# What a spin wave pattern costs in an electron gas

Impose a weak, static wave of magnetization on an unpolarized uniform electron gas. The eigenvalue $\varepsilon_m$ is its total energy cost divided by its kinetic cost alone. Metal names mark only average densities; $r_s$ is the radius of a sphere holding one electron. Exchange and correlation are treated in a local approximation.

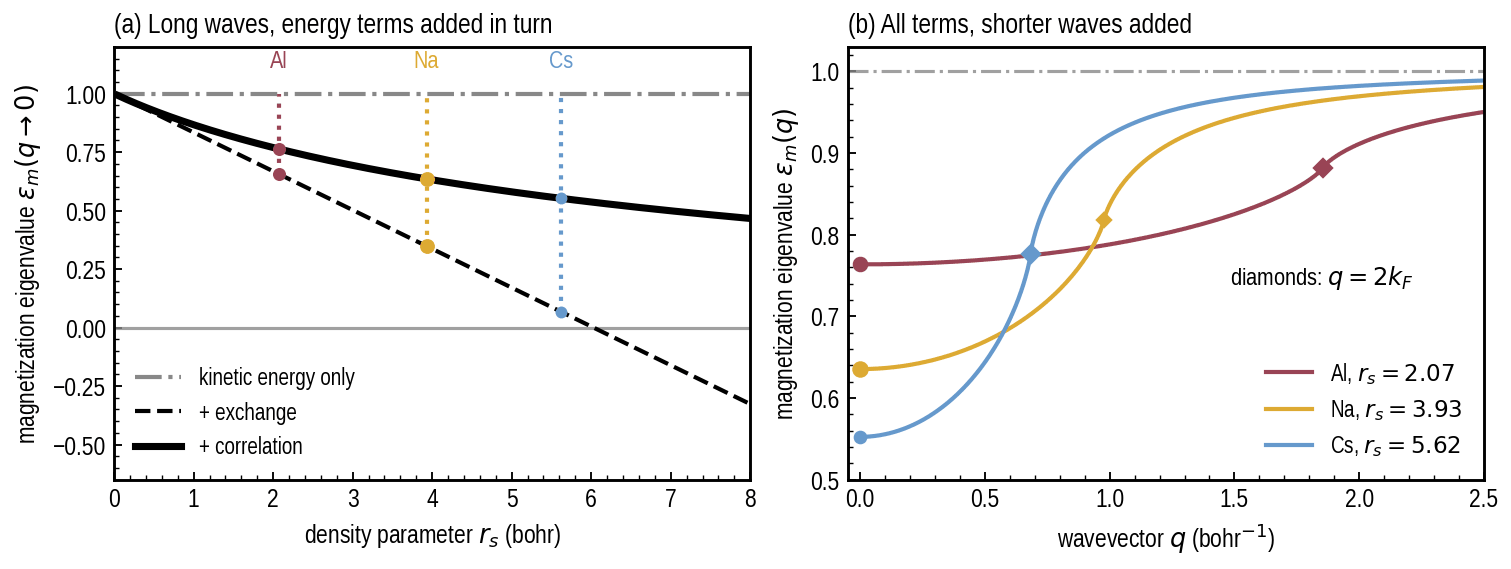

**1. What does exchange change?**

It rewards parallel spins, so the dashed line falls. Where it meets zero, long waves cost nothing; further right, the unpolarized gas is unstable in this exchange-only model. For Cs, 7% of the kinetic cost remains.

**2. How much does correlation matter for Cs?**

The spin response is enhanced by $1/\varepsilon_m$. The lower blue dot, near 0.07, gives about 14; the upper, near 0.55, gives only 1.8. Correlation already helps opposite spins avoid each other, so aligning them gains less.

**3. What happens at the diamonds in (b)?**

Compare each curve's distance below 1 at its circle and its diamond: it has halved. The local interaction is independent of $q$, but the kinetic-only response has dropped to half at $2k_F$, the Fermi sphere's diameter.

**4. Why do the curves swap order?**

Since $k_F\propto1/r_s$, dilute Cs reaches its halving point first. At $q=1.5$, Cs is far past its diamond, Al still before its own.